\paragraph{On what is held fixed.}
A sealed vessel contains a fixed mass of liquid and no second phase. Liquid and wall share a uniform temperature $T$, the pressure $P$ is uniform (no gravitational head), the outside pressure is constant, and the wall is elastic. The liquid volume $V_L$ and the cavity volume $V_w$ obey
\begin{equation}\label{eq:state}
d\ln V_L=\alpha_L\,dT-\kappa_T\,dP,\qquad
d\ln V_w=\alpha_w\,dT+\kappa_w\,dP .
\end{equation}
The volumetric expansivities $\alpha_L,\alpha_w$, the isothermal compressibility $\kappa_T$ and the vessel compliance $\kappa_w$ are taken positive. Uniform heating of an isotropic wall scales the cavity like the wall, so $\alpha_w$ is three times the linear expansivity. Liquid-full means $V_L=V_w$, and equating the differentials gives
\begin{equation}\label{eq:slope}
\Gamma\equiv\frac{dP}{dT}=\frac{\alpha_L-\alpha_w}{\kappa_T+\kappa_w}\equiv\frac{\Delta\alpha}{\kappa}.
\end{equation}
The compliances add because pressure makes room in two ways, by shrinking the liquid and by enlarging the cavity. Equation~\eqref{eq:slope} holds with local coefficients; over finite intervals we take them constant.

\paragraph{On what dimensions decide.}
The slope and the four coefficients are five quantities with two independent dimensions, pressure and temperature. Buckingham's theorem leaves three groups, which Eq.~\eqref{eq:slope} relates:
\begin{equation}\label{eq:groups}
\frac{\Gamma}{\Gamma_0}=\frac{1-a}{1+b},\qquad
\Gamma_0=\frac{\alpha_L}{\kappa_T},\quad
a=\frac{\alpha_w}{\alpha_L},\quad
b=\frac{\kappa_w}{\kappa_T}.
\end{equation}
By Eq.~\eqref{eq:state}, $\Gamma_0$ is the slope of the liquid at constant volume.

\paragraph{On the two ratios.}
For small $a$ the slope is $\alpha_L/\kappa$ with relative correction $-a$. For large $a$ it is $-\alpha_w/\kappa$ with relative correction $-1/a$. At the crossover $a=1$ it changes sign; from here on $a<1$. The geometric series in $b$ and in $1/b$ give
\begin{equation}\label{eq:blimits}
\Gamma=\frac{\Delta\alpha}{\kappa_T}\left[1-b+O(b^2)\right],\qquad
\Gamma=\frac{\Delta\alpha}{\kappa_w}\left[1-\frac1b+O(b^{-2})\right],
\end{equation}
for a stiff ($b\ll1$) and a soft ($b\gg1$) vessel respectively. Compression of the liquid absorbs the fraction $1/(1+b)$ of the excess expansion $\Delta\alpha\,dT$, and the wall absorbs the rest. They share it equally at the crossover $b=1$.

\paragraph{On where $\kappa_w$ comes from.}
Take a long closed cylinder of inner radius $r$, wall thickness $t$, Young's modulus $E$ and Poisson ratio $0<\nu<1/2$. Strains are small, and the whole cavity is taken to strain like the cylindrical section. With gauge pressure $p$ and tension positive, Lam\'e's stresses at radius $\rho$ are
\begin{equation}\label{eq:lame}
\sigma_{r,\theta}=qp\left[1\mp\frac{(r+t)^2}{\rho^2}\right],\quad
\sigma_z=qp,\quad
q=\frac{1}{\tau(2+\tau)},\quad \tau=\frac tr .
\end{equation}
At the bore $\sigma_r=-p$ and $\sigma_\theta=(1+2q)p$. Hooke's law gives $E\epsilon_\theta=[1+\nu+(2-\nu)q]p$ and $E\epsilon_z=(1-2\nu)qp$ there. The cavity strain is $2\epsilon_\theta+\epsilon_z$, so
\begin{equation}\label{eq:kw}
E\kappa_w=2(1+\nu)+(5-4\nu)q .
\end{equation}
Size enters through $\tau$ alone: geometrically similar cylinders with the same materials have the same $\Gamma$.

\paragraph{On thin and thick walls.}
Expanding $q$ gives
\begin{equation}\label{eq:walls}
E\kappa_w=
\begin{cases}
\dfrac{5-4\nu}{2\tau}+\dfrac34(1+4\nu)+O(\tau), & \tau\ll1,\\[2ex]
2(1+\nu)+\dfrac{5-4\nu}{\tau^2}+O(\tau^{-3}), & \tau\gg1.
\end{cases}
\end{equation}
An infinitely thick wall thus keeps a finite compliance. There are two distinct crossovers. The two terms of Eq.~\eqref{eq:kw} are equal at $\tau_w$, whereas $b=1$ at $\tau_c$:
\begin{equation}\label{eq:cross}
\tau_w=\sqrt{\frac{7-2\nu}{2(1+\nu)}}-1,\qquad
\tau_c=\sqrt{1+\frac{5-4\nu}{E\kappa_T-2(1+\nu)}}-1 .
\end{equation}
The second exists if $E\kappa_T>2(1+\nu)$. For $E\kappa_T\gg1$ it tends to $(5-4\nu)/(2E\kappa_T)$, which opens a window $\tau_c\ll\tau\ll\tau_w$ in which the wall is geometrically thin yet stiff compared with the liquid.

\paragraph{On when the vapour space closes.}
Let the liquid occupy the fraction $\phi$ of the cavity at $T_0$. Assign the vapour no mass, and let the saturation pressure rise with constant slope $s$. While vapour remains, $dP=s\,dT$, so Eq.~\eqref{eq:state} gives $d\ln(V_L/V_w)=(\Delta\alpha-\kappa s)\,dT$. The vessel becomes full at $T_f$, where
\begin{equation}\label{eq:fill}
T_f-T_0=\frac{\ln(1/\phi)}{\Delta\alpha\,(1-s/\Gamma)} .
\end{equation}
For a small vapour fraction $u=1-\phi$ the numerator is $u+u^2/2+O(u^3)$. Small $s/\Gamma$ lengthens the interval by the relative amount $s/\Gamma$; as $s\to\Gamma$ the interval diverges. For $s<\Gamma$ the slope jumps from $s$ to $\Gamma$ at $T_f$, and the pressure then stays above saturation. With constant coefficients, $\phi$ moves the onset and leaves the subsequent slope unchanged.

\paragraph{On a trapped permanent gas.}
Let $N$ molecules of an insoluble ideal gas occupy the current fraction $x$ of the cavity, at partial pressure $P_g=P-P_{\rm sat}$. Its volume obeys $d\ln V_g=dT/T-(dP-s\,dT)/P_g$. The balance $(1-x)\,d\ln V_L+x\,d\ln V_g=d\ln V_w$ yields a weighted mean,
\begin{equation}\label{eq:gas}
\frac{dP}{dT}=\frac{\Gamma_x+g\,\Gamma_g}{1+g},\qquad
g=\frac{x}{\kappa_xP_g}=\frac{Nk_BT}{V_w\kappa_xP_g^2},
\end{equation}
with
\begin{equation}
\kappa_x=(1-x)\kappa_T+\kappa_w,\quad
\Gamma_x=\frac{(1-x)\alpha_L-\alpha_w}{\kappa_x},\quad
\Gamma_g=s+\frac{P_g}{T}.
\end{equation}
For $g\ll1$ the slope is $\Gamma_x-g(\Gamma_x-\Gamma_g)$ to first order; for $g\gg1$ it is $\Gamma_g+(\Gamma_x-\Gamma_g)/g$. Equation~\eqref{eq:slope} returns when both $x$ and $g$ vanish, so a small pocket must be judged against $\kappa P_g$ as well as against unity. The factor $P_g^{-2}$ shows that compression uses up the cushion. To estimate the crossover $g=1$, freeze $T$ and $V_w$ at their filling values and put $\kappa_x=\kappa$. An initial partial pressure $P_{g0}$ then gives the scale
\begin{equation}\label{eq:pstar}
P_*=\sqrt{(1-\phi)P_{g0}/\kappa}.
\end{equation}

\paragraph{On where elasticity ends.}
Return to the gas-free vessel, with no residual stress and $p=0$ at $T_0$. The von Mises stress of Eq.~\eqref{eq:lame} is $\sqrt3\,qp\,(r+t)^2/\rho^2$, largest at the bore. It reaches the yield strength $\sigma_y$ at
\begin{equation}\label{eq:py}
p_y=\frac{\sigma_y w}{\sqrt3},\qquad w=\frac1{1+q}=1-\frac1{(1+\tau)^2}.
\end{equation}
Provided $p_f=s(T_f-T_0)$ is below $p_y$, first yield comes at $T_y$, where
\begin{equation}\label{eq:margin}
T_y-T_f=\frac{p_y-p_f}{\Gamma},\qquad
\frac{p_y}{\Gamma}=\frac{\sigma_y}{\sqrt3\,\Delta\alpha}
\left[\frac{5-4\nu}{E}+w\left(\kappa_T-\frac{3(1-2\nu)}{E}\right)\right].
\end{equation}
For thin walls $w=2\tau+O(\tau^2)$, and $p_y/\Gamma$ tends to a constant because $p_y$ and $\Gamma$ both vanish in proportion to $\tau$. For thick walls $w=1-\tau^{-2}+O(\tau^{-3})$, and $p_y/\Gamma$ saturates at $\sigma_y[\kappa_T+2(1+\nu)/E]/(\sqrt3\,\Delta\alpha)$. Added thickness therefore buys a bounded temperature margin.

\paragraph{On the sizes for hydrogen fluoride in steel.}
A model system stands for anhydrous hydrogen fluoride in a carbon steel cylinder. Its material parameters are all assumed, and the results are the model's. For the liquid assume $\alpha_L=$ 0.002~K$^{-1}$, $\kappa_T=$ 2~GPa$^{-1}$ and $s=$ 10~kPa/K. For the wall assume $\alpha_w=$ 0.000036~K$^{-1}$, $E=$ 200~GPa, $\nu=$ 0.3 and $\sigma_y=$ 250~MPa.

With $r=$ 100~mm and $t=$ 5~mm, Eq.~\eqref{eq:kw} gives $\kappa_w=$ 0.198~GPa$^{-1}$, against 0.190~GPa$^{-1}$ from the leading thin-wall term. The ratio $\tau=$ 0.050 lies between $\tau_c=$ 0.00477 and $\tau_w=$ 0.569. The groups are $a=$ 0.0180 and $b=$ 0.0992, so $\Gamma_0=$ 1~MPa/K is reduced to $\Gamma=$ 0.893~MPa/K. The stiff-vessel form of Eq.~\eqref{eq:blimits} gives 0.885~MPa/K. Compression of the liquid absorbs 91\,\% of the excess expansion.

The plot below shows $\Gamma$ against the wall ratio $\tau$ for these fixed material parameters, together with the leading soft-vessel and stiff-vessel terms of Eq.~\eqref{eq:blimits}. The two limits cross at $\tau_c=$ 0.00477, where $\Gamma$ is half of either. Much thinner walls give a slope nearly proportional to $\tau$, while for much thicker ones it levels off just below $\Delta\alpha/\kappa_T=$ 0.982~MPa/K, well before the wall's own compliance saturates beyond $\tau_w=$ 0.569.

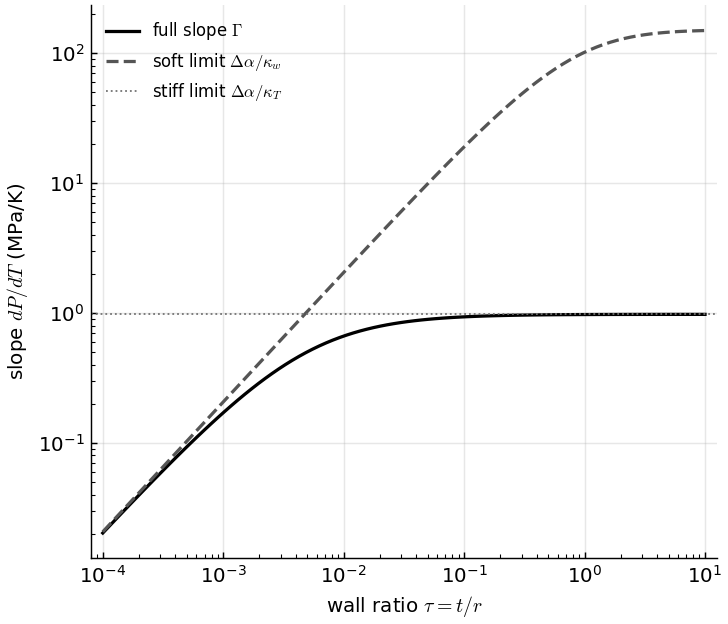

Filled to $\phi=$ 0.9 at 293~K, the vessel becomes full after a rise of 54.3~K, at $p_f=$ 0.543~MPa. A fill of 0.95 shortens that rise to 26.4~K. At the first fill, a permanent gas with $P_{g0}=$ 0.1~MPa would set the cushion scale $P_*=$ 2.1~MPa. Without gas, three walls at the same radius and first fill give:

\begin{center}
\begin{tabular}{ccccc}
$t$ (mm) & $b$ & $\Gamma$ (MPa/K) & $p_y$ (MPa) & $T_y-T_f$ (K)\\
\hline
2 & 0.242 & 0.791 & 5.60 & 6.40\\
5 & 0.0992 & 0.893 & 13.4 & 14.4\\
10 & 0.0517 & 0.934 & 25.1 & 26.2
\end{tabular}
\end{center}

From the first row to the last, the slope grows by a factor of 1.18 and the margin by a factor of 4.10. In each row, the rise from liquid-full to first yield is smaller than the rise that closed the vapour space.